# The blade test on wafers with opposing bow: limits and scaling

Dear colleague,

When the two wafers of your bonded pair carry mirror-image bows, a blade of thickness $h$ that holds open a crack of length $L$ gives the energy release rate

$$G=B\left(\frac{3h}{2L^2}-\frac{k_0}{2}\right)^2,\qquad h>k_0L^2. \tag{1}$$

Here $B$ is the bending stiffness of one wafer per unit width, and $k_0$ is its natural curvature, counted positive when the freed wafer curls away from the bond. A compressive oxide on the outer faces makes $k_0$ negative, and an evaluation that omits the bow then returns too small a bond energy. I derive (1) below, reduce the test to one dimensionless parameter, and follow that parameter to both ends of its range.

## Premises and the sign of the bow

I treat each wafer as an arm of thickness $H$ and length $\Lambda$, a linear elastic Kirchhoff plate with small slopes. The crack front is straight, and the arms bend along the crack direction $x$ while staying flat along the front. The front lies at $x=0$ and the blade at $x=L$. Each arm is displaced by $w(x)$ away from the bond plane, so the opening is $2w$. The bonded part is flat and clamps the arms at the front.

The blade is a rigid, frictionless line spacer at the free ends of the arms. It can push but cannot pull, and no other load acts on the freed faces. The bond energy $\Gamma$ is the work needed to separate unit area of interface, both new faces counted together. It is a constant, and the crack advances when $G>\Gamma$.

Each outer face carries a film of thickness $t$, and the bond faces carry none. In the flat state the film has an equal biaxial stress $\sigma$, positive in tension. I take $t/H\to0$ at fixed $\sigma t$; the corrections for a thicker film and for a yielding clamp follow later.

A curvature $w''$ strains the layer at height $z$ above the mid-plane by $-zw''$, with $z$ pointing outward. The film sits at $z=H/2$, so the energy per area of one arm, relative to the flat state, is

$$\tfrac12Bw''^2-\tfrac12\sigma tH\,w''=\tfrac12B(w''-k_0)^2-\tfrac12Bk_0^2,$$

$$B=\frac{\bar EH^3}{12},\qquad k_0=\frac{6\sigma t}{\bar EH^2}, \tag{2}$$

where $\bar E$ is the modulus for bending without transverse strain. The constant $-Bk_0^2/2$ is the same in bonded and freed regions, and I drop it. By (2), $k_0$ has the sign of $\sigma$. Your compressive oxide makes the outer face convex and curls the arms toward the bond, onto the blade. A tensile outer film would curl them away.

For a cubic (001) wafer with $x$ along [110], a strain $\epsilon$ along $x$ has the cube-axis components $\epsilon_{11}=\epsilon_{22}=\epsilon_{12}=\epsilon/2$. Zero normal stress requires $\epsilon_{33}=-C_{12}\epsilon/C_{11}$, and the energy density becomes $\bar E\epsilon^2/2$ with

$$\bar E=\frac{C_{11}+C_{12}}{2}+C_{44}-\frac{C_{12}^2}{C_{11}}.$$

A free wafer bends in both directions with a common curvature $k$. In the same linear theory its energy per area is $YH^3k^2/12-\sigma tHk$, with the biaxial modulus $Y=C_{11}+C_{12}-2C_{12}^2/C_{11}$. The minimum lies at Stoney's curvature $k_s=6\sigma t/(YH^2)$. Comparison with (2) gives $k_0=(Y/\bar E)\,k_s$.

## The energy release rate

Let $P$ be the force per unit width with which the blade pushes on each arm. Moment balance gives $B(w''-k_0)=P(L-x)$. With $w(0)=w'(0)=0$ and $w(L)=h/2$,

$$w=\frac{k_0x^2}{2}+\frac{P}{B}\left(\frac{Lx^2}{2}-\frac{x^3}{6}\right),\qquad P=\frac{3B\,(h-k_0L^2)}{2L^3}. \tag{3}$$

The blade is loaded when $h>k_0L^2$, which for negative $k_0$ is true at every length. The curvature at the front is

$$\kappa=w''(0)=k_0+\frac{PL}{B}=\frac{3h}{2L^2}-\frac{k_0}{2}. \tag{4}$$

With the blade loaded, $\kappa$ is positive: the first form shows it for $k_0\ge0$ and the second for $k_0<0$. The ratio $w/x^2$ is linear in $x$ and positive at both ends, so the arms do not touch between front and blade.

The two freed arms store $B\int_0^L(w''-k_0)^2dx$, and the flat bonded part stores $Bk_0^2$ per unit area. The energy per width is thus

$$U=\frac{3B\,(h-k_0L^2)^2}{4L^3}+Bk_0^2\,(\Lambda-L). \tag{5}$$

At fixed $h$ the blade does no work, and

$$G=-\frac{\partial U}{\partial L}=B\left(\frac{9h^2}{4L^4}-\frac{3hk_0}{2L^2}+\frac{k_0^2}{4}\right)=B\kappa^2,$$

which is (1). When $h\le k_0L^2$ the arms have lifted off the blade. The first term of (5) is then absent, and $G=Bk_0^2$ independently of $L$.

## Dimensional analysis at a given crack length

The five quantities $G$, $B$, $h$, $L$ and $k_0$ involve two dimensions, force and length. They form three groups, $GL^2/B$, $h/L$ and $k_0L$. With small slopes $w$ is linear in $h$ and $k_0$, so $G$ is a quadratic form in them, and this removes one group:

$$G=G_0\left(1-\frac u3\right)^2,\qquad G_0=\frac{9Bh^2}{4L^4},\qquad u=\frac{k_0L^2}{h}.$$

The bow brings its own energy scale, the energy per area that the flat pair can release by bending along $x$ alone. I call it the flattening energy:

$$\Gamma_b=Bk_0^2=\frac{3(\sigma t)^2}{\bar EH}.$$

The variable $u$ has three limits.

- For a thick blade or a short crack, $|u|\ll1$ and $G=G_0\,[1-2u/3+O(u^2)]$. The blade dominates, and $G$ scales as $h^2/L^4$.
- For positive bow near lift-off, $u\to1$ and $G=\Gamma_b\,[1+3(1-u)+\dots]$. The curve $G(L)$ meets the plateau $\Gamma_b$ with a kink.
- For negative bow with a thin blade or a long crack, $u\to-\infty$ and $G=\tfrac14\Gamma_b\,(1+6/|u|+9/u^2)$. The bow dominates, and $G$ falls toward the plateau $\Gamma_b/4$.

On the negative side the crossover lies at $u=-3$, where the two terms in the bracket of (1) are equal. The factor of four between the plateaus follows from (5). Arms that curl apart release all their flattening energy. Arms that curl together press on each other at their ends even for $h=0$, and they keep $3\Gamma_bL/4$ of the $\Gamma_bL$ that they held when bonded.

## The arrested crack

With the blade loaded, $\partial G/\partial L=-6B\kappa h/L^3$ is negative, so a crack that reaches $G=\Gamma$ stops there stably. The bond fixes the curvature at the front to be $\kappa_c=\sqrt{\Gamma/B}$. Without bow, the crack length and the blade force would be

$$L_0=\sqrt{\frac{3h}{2\kappa_c}}=\left(\frac{9Bh^2}{4\Gamma}\right)^{1/4},\qquad P_0=\frac{B\kappa_c}{L_0}.$$

The parameter that measures the bow against the bond is

$$\beta=\frac{k_0}{\kappa_c}=\sigma t\sqrt{\frac{3}{\bar EH\Gamma}},\qquad \beta^2=\frac{\Gamma_b}{\Gamma}. \tag{6}$$

Call $\Gamma_{\rm app}$ the apparent bond energy, that is, $G_0$ evaluated at the observed crack length. Setting $\kappa=\kappa_c$ in (4) gives $u=3\beta/(2+\beta)$ and

$$\frac{L}{L_0}=\left(1+\frac\beta2\right)^{-1/2},\qquad \frac{\Gamma_{\rm app}}{\Gamma}=\left(1+\frac\beta2\right)^2,\qquad \frac{P}{P_0}=(1-\beta)\sqrt{1+\frac\beta2}. \tag{7}$$

A finite length needs $\beta>-2$, and a loaded blade needs $\beta<1$. The test therefore has the window

$$-2<\beta<1,$$

whose ends are the points where $\Gamma$ equals one of the two plateaus.

Negative bow lengthens the crack and lowers the apparent bond energy, and positive bow does the reverse, as the figure shows by plotting the three ratios of (7) against $\beta$ at fixed $B$, $h$ and $\Gamma$. Toward $\beta=-2$ the length grows without bound and $\Gamma_{\rm app}$ falls to zero. The blade force passes through a maximum at $\beta=-1$ and vanishes at $\beta=1$, where the arms lift off.

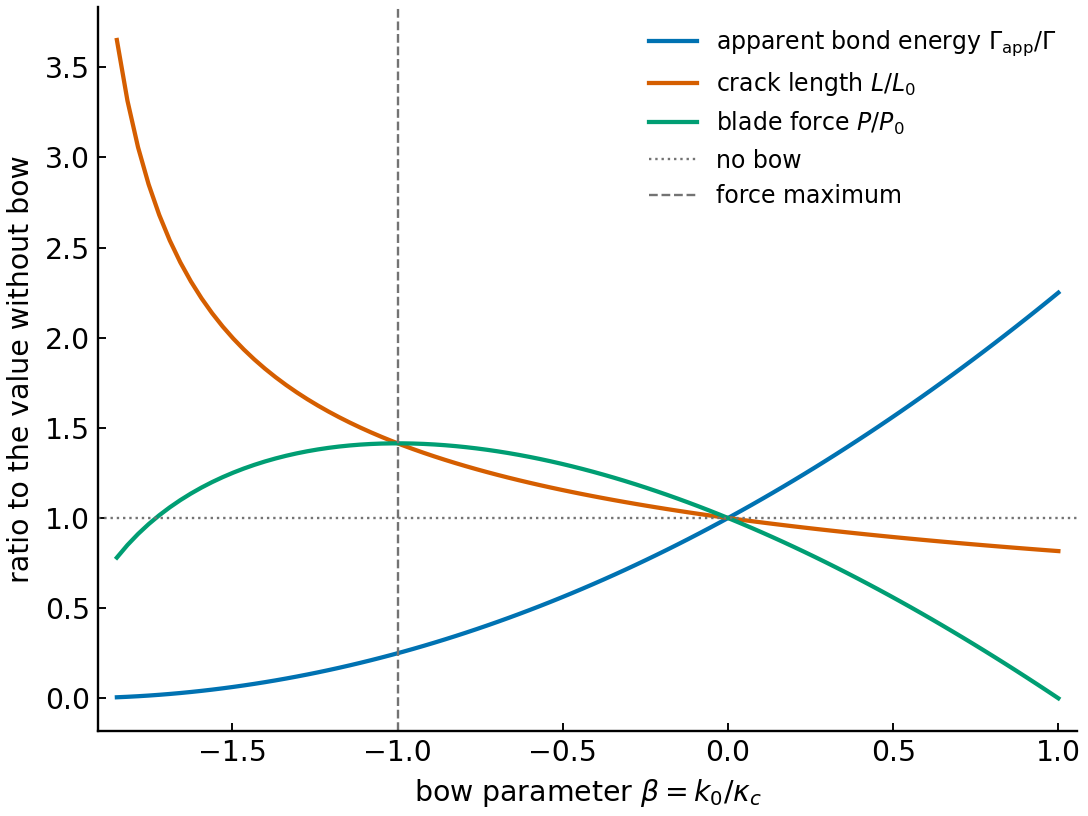

**Weak bow or strong bond.** For $|\beta|\ll1$,

$$\frac{L}{L_0}=1-\frac\beta4+\frac{3\beta^2}{32}+\dots,\qquad \frac{\Gamma_{\rm app}}{\Gamma}=1+\beta+\frac{\beta^2}{4},\qquad \frac{P}{P_0}=1-\frac{3\beta}{4}-\frac{9\beta^2}{32}+\dots$$

The relative error in the bond energy is of first order in $\beta$, so its size is $\sqrt{\Gamma_b/\Gamma}$. It comes from the cross term between blade and bow in (1). You cannot remove it by adding or subtracting the flattening energy $\Gamma_b$, which is of second order.

**The positive end.** Put $\eta=1-\beta$. For small $\eta$,

$$\frac{L}{L_0}=\sqrt{\frac23}\left(1+\frac\eta6+\dots\right),\qquad \frac{P}{P_0}=\sqrt{\frac32}\;\eta\left(1-\frac\eta6+\dots\right).$$

The force vanishes linearly, while the length stays finite and $\Gamma_{\rm app}/\Gamma$ tends to $9/4$. Positive bow thus shortens the crack throughout the window, although it ends by splitting the pair: for $\beta>1$ we have $G\ge\Gamma_b>\Gamma$ at every length, and the crack runs without the blade.

**The negative crossover.** By (3), the slope of an arm at the blade is

$$\theta=w'(L)=\tfrac12\kappa_cL\,(1+\beta).$$

It vanishes at $\beta=-1$, which is the crossover $u=-3$ found above. The force in (7) has its maximum there, $P=\sqrt2\,P_0$, with $L=\sqrt2\,L_0$ and $\Gamma_{\rm app}=\Gamma/4$. For $\beta<-1$ the arms bulge. The opening peaks at $x=2L/(1-\beta)$, where it has the value

$$\delta_{\max}=\frac{4h}{(2+\beta)(1-\beta)^2}.$$

The slope also decides how far you may push in a flat blade. Let its shoulder lie a distance $a$ inside the wafer edge, and measure $L$ from the shoulder. The overhanging part of the arm carries no moment and adds nothing to (5). At a distance $s$ behind the shoulder it clears the blade face by $\theta s+k_0s^2/2$. This is positive for $\beta\ge0$. For $-1<\beta<0$ it stays positive provided

$$a<L\,\frac{1+\beta}{|\beta|}. \tag{8}$$

For $\beta\le-1$ no overhang clears the blade, and (1) requires the contact to be at the ends of the arms.

**The negative end.** Put $\zeta=2+\beta$. Then $L=L_0\sqrt{2/\zeta}$ and $\Gamma_{\rm app}/\Gamma=\zeta^2/4$, and for small $\zeta$

$$\frac{P}{P_0}=3\sqrt{\frac\zeta2}\left(1-\frac\zeta3\right),\qquad \delta_{\max}=\frac{4h}{9\zeta}\left(1+\frac{2\zeta}{3}+\dots\right).$$

The crack length diverges and the apparent bond energy tends to zero, although $\Gamma$ stays finite. In a specimen of length $\Lambda$ the crack reaches the far end at $\zeta=2(L_0/\Lambda)^2$. For $\beta\le-2$ we have $G>\Gamma_b/4\ge\Gamma$ at every length, and a crack once started does not stop.

## Thin and thick blades

The opening $h$ does not appear in $\beta$. By (7), $L$ is proportional to $\sqrt h$ with or without bow, and every blade returns the same wrong $\Gamma_{\rm app}$. Agreement between blades of different thickness is therefore no evidence that the bow is absent.

The opening does control the premises. Within the window, (3) gives $|w'|\le\kappa_cL$, so the arms are slender and their slopes small when $H\ll L\ll1/\kappa_c$. In terms of the blade this reads

$$\frac{(2+\beta)\,\kappa_cH^2}{3}\ll h\ll\frac{2+\beta}{3\kappa_c}.$$

For thin blades and short cracks I now let the clamp yield. Suppose the bonded part of each arm rests on springs of stiffness $K$ per area, so that $Bw''''+Kw=0$ for $x<0$. Define $\lambda=(4B/K)^{1/4}$, and let the bonded length be much greater than $\lambda$. With $p=P/B$ and $\kappa=k_0+pL$, the decaying solution that matches moment and shear force at the front is

$$w=\frac{\lambda^2}{2}\,e^{x/\lambda}\left[(\kappa+p\lambda)\cos\frac x\lambda+\kappa\sin\frac x\lambda\right].$$

Adding its displacement and rotation at $x=0$ to the deflection of the free arm gives, with $\ell=L+\lambda$,

$$h=k_0\ell^2+\frac{2p}{3}\left(\ell^3+\frac{\lambda^3}{2}\right).$$

Take the solution with $P=0$ as a reference state; for $k_0<0$ it is a formal one, in which the arms overlap. In this state the deformed zone moves unchanged with the front, and the energy is a constant minus $Bk_0^2L$. Opening the arms from $k_0\ell^2$ to $h$ adds the work $P(h-k_0\ell^2)/2$. Differentiating the sum at fixed $h$ gives $G=B(k_0+p\ell)^2$. If $\lambda^3/2$ is dropped against $\ell^3$, this is (1) with $\ell$ in place of $L$, and the crack stops at

$$L=\sqrt{\frac{3h}{2\kappa_c+k_0}}-\lambda .$$

A plot of $L$ against $\sqrt h$ thus gives you $\lambda$ from its intercept, while its slope gives the combination $2\kappa_c+k_0$.

Using (1) with the uncorrected length overestimates $\Gamma$ by the fraction $4(1+\beta/2)\lambda/L$, to first order in $\lambda/L$. For compressive oxide this error is opposite in sign to the error from omitting the bow. To first order in both, the two are equal in size when $|\beta|=4\lambda/L_0$, that is, at the bond energy

$$\Gamma_\times=B\left(\frac{3hk_0^2}{32\lambda^2}\right)^{2/3}. \tag{9}$$

Since $|\beta|$ scales as $\Gamma^{-1/2}$ and $\lambda/L_0$ as $\Gamma^{1/4}$, the bow term is the larger one below $\Gamma_\times$ and the clamp term above it.

## Thick and thin wafers

Now thin both wafers equally, keeping the film and the bond fixed, with a rigid clamp again. The natural curvature grows as $H^{-2}$ and the critical curvature as $H^{-3/2}$, so that

$$|\beta|=\sqrt{\frac{H_b}{H}},\qquad H_b=\frac{3(\sigma t)^2}{\bar E\,\Gamma}.$$

For compressive oxide and $H\gg H_b$, the crack length is $L=L_0\,[1+\tfrac14\sqrt{H_b/H}+\dots]$, with $L_0\propto H^{3/4}$. At any thickness within the window, (7) gives the local exponent

$$\frac{d\ln L}{d\ln H}=\frac34+\frac{\beta}{4(2+\beta)}.$$

Thinning therefore passes three marks. At $H=H_b$ the arms begin to bulge. At $H=4H_b/9$, where $\beta=-3/2$, the exponent vanishes and the crack has its least length; further thinning lengthens it. At $H=H_b/4$ the crack no longer arrests. A tensile film with the same $|\sigma t|$ would split the pair at $H=H_b$, four times this thickness.

Thinning also raises $\tau=t/H$. Let $n$ be the ratio of the film's bending modulus to $\bar E$. In the flat state the substrate balances the film force $\sigma t$ with an opposite force at its mid-plane, so the couple is $\sigma tH(1+\tau)/2$. Taking the second moment of the two layers about their neutral plane multiplies $B$ by

$$1+n\tau^3+\frac{3n\tau(1+\tau)^2}{1+n\tau}=1+3n\tau+O(\tau^2).$$

Equation (1) keeps its form, with $k_0$ equal to the couple divided by the new $B$. Since $\beta$ is the couple divided by $\sqrt{B\Gamma}$, it is multiplied by $1+(1-3n/2)\tau+O(\tau^2)$.

## Removing the bow from your data

With a rigid clamp and known $k_0$, use (1) directly. For compressive oxide it can be written

$$\sqrt\Gamma=\sqrt{\Gamma_{\rm app}}+\tfrac12\sqrt{\Gamma_b}. \tag{10}$$

Small errors in the four inputs propagate as

$$d\ln\Gamma=d\ln B+(2+\beta)\,(d\ln h-2\,d\ln L)-\beta\,d\ln|k_0|.$$

At small $|\beta|$ the length enters with weight 4 and the bow with weight $|\beta|$. Toward $\beta=-2$ the weight of the length goes to zero, and your result rests on $B$ and $k_0$.

If $k_0$ is unknown, one more reading replaces it. By (3), the opening halfway between front and blade is $\delta_m=h(5-u)/16$. Eliminating $k_0$ from (4) with this opening, or with the blade force, gives

$$\Gamma=\frac{B\,(8\delta_m-h)^2}{L^4}=B\left(\frac{h}{L^2}+\frac{PL}{3B}\right)^2. \tag{11}$$

## Numbers for oxide-coated silicon

For silicon I use the compiled values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018). They give $\bar E=$ 169.6 GPa and $Y/\bar E=$ 1.062. Take $H=$ 775 µm, $h=$ 100 µm and $\Lambda=$ 150 mm. The oxide is a model film with an assumed stress of −300 MPa and an assumed thickness of 2 µm. The bond energies in the table are assumed too, so the results belong to this model.

Equation (2) gives $B=$ 6.58 N m and $k_0=$ −0.0353 m⁻¹, and the flattening energy is $\Gamma_b=$ 0.00822 J/m². Equations (6) and (7) then give:

| Assumed $\Gamma$ (J/m²) | $\beta$ | $L_0$ (mm) | $L$ (mm) | $\Gamma_{\rm app}/\Gamma$ |
|---|---|---|---|---|
| 2 | −0.0641 | 16.5 | 16.8 | 0.937 |
| 1 | −0.0906 | 19.6 | 20.1 | 0.911 |
| 0.2 | −0.203 | 29.3 | 30.9 | 0.808 |
| 0.05 | −0.405 | 41.5 | 46.5 | 0.636 |

At $\Gamma=$ 1 J/m² the flattening energy is 0.82% of the bond energy, yet omitting the bow lowers the result by 8.9%. The deficit exceeds one tenth for all bonds in the window weaker than 0.78 J/m². The window closes at $\Gamma_b/4=$ 0.00205 J/m².

With an assumed clamp length $\lambda=$ 0.5 mm, the first-order overestimate from the clamp is 9.5% at 1 J/m² and 3.4% at 0.05 J/m². The crossover (9) lies at $\Gamma_\times=$ 0.85 J/m².

For the weakest bond of the table, $H_b=$ 127 µm. Thinning both wafers, with a rigid clamp and in the thin-film limit, gives:

| $H$ (µm) | $\beta$ | $L_0$ (mm) | $L$ (mm) | $\Gamma_{\rm app}/\Gamma$ |
|---|---|---|---|---|
| 775 | −0.405 | 41.5 | 46.5 | 0.636 |
| 300 | −0.652 | 20.4 | 24.8 | 0.455 |
| 100 | −1.13 | 8.93 | 13.5 | 0.190 |
| 50 | −1.60 | 5.31 | 11.8 | 0.0408 |

The last two rows lie beyond $\beta=-1$ and require contact at the ends of the arms. The crack is shortest at $H=$ 56.6 µm, and arrest is lost at 31.8 µm. With an assumed modulus ratio $n=$ 0.4, the first-order film corrections in the last row raise $B$ by 4.8% and $|\beta|$ by 1.6%. Across both tables $L$ is shorter than the specimen, $L/H$ is no less than about 22, and the slope bound $\kappa_cL$ is no more than about 0.063.

Finally, suppose you test the full-thickness pair with the weakest bond. In the rigid-clamp model you find $L=$ 46.5 mm, and (8) permits an insertion depth of up to 68.1 mm. Omitting the bow, you would report 0.0318 J/m². The bow shows in the halfway opening, which is 36.0 µm against 31.2 µm for unbowed wafers, and in the blade force, which is 17.4 N/m against the 9.84 N/m that unbowed wafers would exert at the same crack length. Either reading put into (11), or the known bow put into (10), returns the bond energy of 0.05 J/m².